# Level dependence of side interference when all bit lines are programmed together

A memory cell's threshold voltage depends on its own stored charge and, more weakly, on the charge of the two cells beside it on the same word line. When these cells are programmed together, a cell that stops early is shifted by neighbours that continue. The derivation below gives the mean shift as a function of the cell's level, then its spread and its effect on the level spacing.

## Premises and conventions

**Levels.** Each cell ends at one of $M$ levels, numbered $0$ to $M-1$. Level $0$ is the erased level. Thresholds are measured from it, so the target of level $k$ is $kD$, where $D$ is the level spacing.

**Coupling.** Let $u_i$ be the part of the threshold of cell $i$ produced by the charge added to that cell since erasure. The full threshold is

$$V_i = u_i + g_x\,(u_{i-1}+u_{i+1}), \qquad g_x \ge 0 .$$

The dimensionless number $g_x$ is the coupling ratio for *one* side neighbour. Cells on other word lines keep their charge throughout, so they contribute no change.

**Common rise.** All cells start at $u_i=0$. Every cell that is still being programmed has the same value $u_i=s$, and $s$ rises continuously from zero. A cell with target level $k\ge 1$ is stopped at the moment its full threshold $V_i$ reaches $kD$. An erased cell has $k=0$ and is stopped from the start. A stopped cell keeps its charge, so its $u_i$ stays constant.

**Data.** Whatever the level of the victim, each neighbour takes each of the $M$ levels with probability $1/M$.

**Victim.** The victim is a cell with a neighbour on both sides. Its level is $l$. Its *later side interference* $\delta$ is the change of its threshold between its own stop and the end of programming of the whole word line.

## Step 1: Interference before the stop is absorbed

The stop condition tests the full threshold $V_i$, which contains the contribution of the neighbours at that moment. A victim with $l\ge1$ therefore has the threshold $lD$ at its stop, however much its neighbours have contributed by then. An erased victim stops at $s=0$, when the neighbours have contributed nothing, and its threshold is then $0$. In both cases the threshold at the stop is $lD$, and the threshold at the end is $lD+\delta$.

After the stop the victim's own $u$ is constant. Let $s_v$ be the value of $s$ at the victim's stop and $s_n$ the value at the stop of neighbour $n$. At any moment the neighbour has $u_n=\min(s,s_n)$. Its change after the victim's stop is

$$s_n-\min(s_v,s_n)=\max(s_n-s_v,\,0).$$

The coupling premise then gives

$$\delta = g_x\sum_{n=1}^{2}\max(s_n-s_v,\,0).$$

A neighbour that stops before the victim adds nothing to $\delta$.

## Step 2: Where the cells stop

A cell of level $k\ge1$ stops when $s+g_x(u_{\text{left}}+u_{\text{right}})=kD$, where both $u$ values are those of its own neighbours at that moment. No $u$ is negative, so the stop value obeys $s_k\le kD$. The highest target is $(M-1)D$, so no $u$ exceeds $(M-1)D$. Inserting this bound for both neighbours gives

$$kD-2g_x(M-1)D\;\le\; s_k\;\le\; kD .$$

The erased level, with $s_0=0$, obeys the same inequality.

For a victim of level $l$ and a neighbour of level $k$, the difference $s_n-s_v$ therefore deviates from $(k-l)D$ by at most $2g_x(M-1)D$. Replacing a number by the larger of itself and zero cannot enlarge a deviation. Hence

$$\max(s_n-s_v,0)=D\max(k-l,0)+\varepsilon,\qquad |\varepsilon|\le 2g_x(M-1)D .$$

Multiplying by $g_x$ and adding the two neighbours, with levels $k_1$ and $k_2$, gives

$$\delta=g_xD\big[\max(k_1-l,0)+\max(k_2-l,0)\big]+\eta,\qquad |\eta|\le 4g_x^2(M-1)D .$$

The remainder $\eta$ is of second order in $g_x$. The following steps keep the first order, and the bound on $\eta$ states what this can cost in any single cell.

## Step 3: Average over the neighbour's level

The mean contribution of one neighbour is the sum over its $M$ equally likely levels. Levels up to $l$ contribute zero, so

$$\big\langle \max(k-l,0)\big\rangle=\frac1M\sum_{k=l+1}^{M-1}(k-l).$$

Set $j=k-l$ and define

$$n=M-1-l,$$

the number of levels above the victim. The sum becomes $1+2+\dots+n=n(n+1)/2$, so

$$\big\langle \max(k-l,0)\big\rangle=\frac{n(n+1)}{2M}=\frac{(M-1-l)(M-l)}{2M}.$$

The mean of a sum is the sum of the means, whether or not the two neighbours are independent. Two neighbours double the value, and the factor $2$ in the denominator cancels:

$$\boxed{\;\mu_l=g_xD\,\frac{(M-1-l)(M-l)}{M},\qquad l=0,\dots,M-1\;}$$

This is the mean later side interference to first order in $g_x$.

The two factors have separate origins. The probability that a neighbour goes higher than the victim is $n/M$. Given that it does, its remaining climb is equally likely to be $1,2,\dots,n$ spacings, with mean $(n+1)/2$. A higher victim level lowers both the chance of a later climb and its mean length.

At the ends of the range, $\mu_0=g_xD(M-1)$ and $\mu_{M-1}=0$. The erased cell receives the full rise of its neighbours. A cell of the top level has no level above it, so its first-order shift vanishes.

## Step 4: Check with an exactly solvable pattern

Take five adjacent cells with the levels $0,k,l,k,0$, where $1\le l<k$. The middle cell is the victim. The outer cells are erased and keep $u=0$, so the stop conditions can be solved without approximation.

While all three inner cells rise, the victim has $V=s(1+2g_x)$. It stops at

$$s_v=\frac{lD}{1+2g_x}.$$

At that moment each neighbour has the threshold $(1+g_x)s_v$, which is at most $lD$ and so below $kD$. Both neighbours therefore continue. Each one now has $V=s+g_xs_v$ and stops at $s_n=kD-g_xs_v$. The later interference is

$$\delta=2g_x(s_n-s_v)=2g_x\big[kD-(1+g_x)s_v\big].$$

Inserting $s_v$ and using $(1+g_x)/(1+2g_x)=1-g_x/(1+2g_x)$ gives

$$\delta=2g_xD\left[(k-l)+\frac{g_x\,l}{1+2g_x}\right].$$

The first term is the first-order expression of Step 2 for two neighbours of level $k$. The second term is a correction of order $g_x^2$. For $g_x>0$ it is positive, because the victim, raised by two neighbours, stops at a value of $s$ that is $2g_xs_v$ below $lD$, while each neighbour, raised by the victim alone, stops $g_xs_v$ below $kD$.

## Step 5: Spread around the mean

The same sum gives the spread once one premise is added: the levels of the two neighbours are independent. The mean square for one neighbour follows from $1^2+2^2+\dots+n^2=n(n+1)(2n+1)/6$:

$$\big\langle \max(k-l,0)^2\big\rangle=\frac{n(n+1)(2n+1)}{6M}.$$

Subtracting the squared mean gives the variance for one neighbour, and independent variances add. The standard deviation of the first-order shift is therefore

$$\sigma_l=g_xD\sqrt{\frac{n(n+1)(2n+1)}{3M}-\frac{n^2(n+1)^2}{2M^2}} .$$

The largest first-order shift occurs when both neighbours go to level $M-1$. It is

$$\delta_{l,\max}=2g_xD\,n .$$

For $l<M-1$ the mean is the fraction $(M-l)/(2M)$ of this largest value.

## Step 6: Effect on the level spacing

A shift common to all levels could be removed by moving all read voltages by the same amount. The shift found here depends on the level, so it changes the distances between the level means. With $n=M-1-l$, the victim one level higher has $n-1$ levels above it, and

$$\mu_l-\mu_{l+1}=\frac{g_xD}{M}\big[n(n+1)-(n-1)n\big]=\frac{2g_xD\,n}{M}.$$

The mean threshold of level $l$ at the end is $lD+\mu_l$. The distance between the means of levels $l$ and $l+1$ is therefore

$$D_l=D-(\mu_l-\mu_{l+1})=D\left[1-\frac{2g_x(M-1-l)}{M}\right].$$

For $g_x>0$ every distance shrinks, and the one above the erased level shrinks most. Adding all distances from level $0$ to level $M-1$ gives

$$(M-1)D-\mu_0=(M-1)D\,(1-g_x),$$

so the full range of level means contracts by the fraction $g_x$, whatever the number of levels.

## Step 7: Comparison with neighbours programmed afterwards

Consider a different order: the victim is finished while both neighbours are still erased, and the neighbours are programmed afterwards. Each neighbour then makes its whole climb $kD$ after the victim's stop. To first order the mean shift is

$$\mu^{\text{seq}}=2g_xD\,\frac1M\sum_{k=0}^{M-1}k=g_xD\,(M-1)$$

for every victim level. The ratio of the two results is

$$\frac{\mu_l}{\mu^{\text{seq}}}=\frac{(M-1-l)(M-l)}{M(M-1)} .$$

It equals $1$ for the erased victim and falls to $0$ for the top level. Simultaneous programming thus leaves the mean shift of an erased victim unchanged and reduces that of every programmed victim.

Simultaneous programming is compared with neighbours programmed afterwards in the plot of the first-order ratio $\mu_l/\mu^{\text{seq}}$ for $M=8$ levels. The points are the actual levels, and the curve continues the formula between them only as a guide. The ratio falls most steeply at the low levels, and from $l=3$ upward the mean shift is less than half of its value in the sequential order.

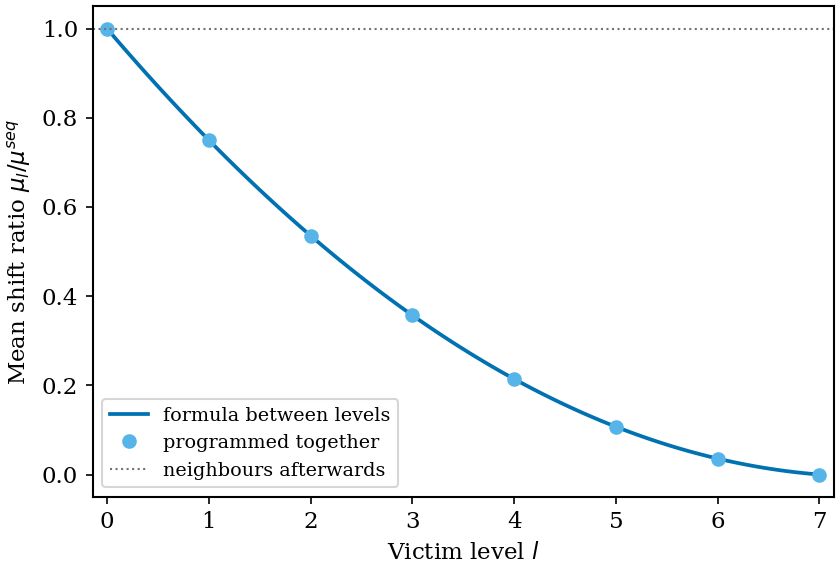

If the victim's level is also equally likely to be any of the $M$ levels, the average of $\mu_l$ follows with $r=M-l$:

$$\bar\mu=\frac{g_xD}{M^2}\sum_{r=1}^{M}r(r-1)=g_xD\,\frac{M^2-1}{3M}.$$

The sum follows from $3r(r-1)=(r+1)r(r-1)-r(r-1)(r-2)$, whose terms cancel in succession and leave $(M+1)M(M-1)/3$. Relative to $\mu^{\text{seq}}$, the average is the fraction $(M+1)/(3M)$.

## Numerical illustration: a two-bit cell

A two-bit cell has $M=2^2=4$ levels. The spacing is $D=$ 1.2 V, and the model uses an assumed coupling ratio $g_x=$ 0.02 for each side neighbour. The natural unit of the shift is then $g_xD=$ 24 mV.

For $l=1$, for example, there are $n=2$ levels above the victim, and

$$\mu_1=g_xD\,\frac{2\cdot3}{4}=\frac32\,g_xD .$$

The formulas of Steps 3 and 5 give these first-order values:

| Victim level $l$ | Mean $\mu_l$ (mV) | Standard deviation $\sigma_l$ (mV) | Largest shift (mV) |
|---|---|---|---|
| 0 | 72 | 37.9 | 144 |
| 1 | 36 | 28.1 | 96 |
| 2 | 12 | 14.7 | 48 |
| 3 | 0 | 0 | 0 |

The distances between successive level means, from the erased level upward, become 1.164 V, 1.176 V and 1.188 V. Averaged over equally likely victim levels, the mean shift is 30 mV. A victim finished before its neighbours begin would have a mean shift of 72 mV at every level.

The bound of Step 2 limits the second-order error of any single shift to 5.76 mV, which is less than the mean shift of level 2. For the pattern $0,3,2,3,0$, the exact solution of Step 4 gives 49.8 mV, compared with the first-order value of 48 mV.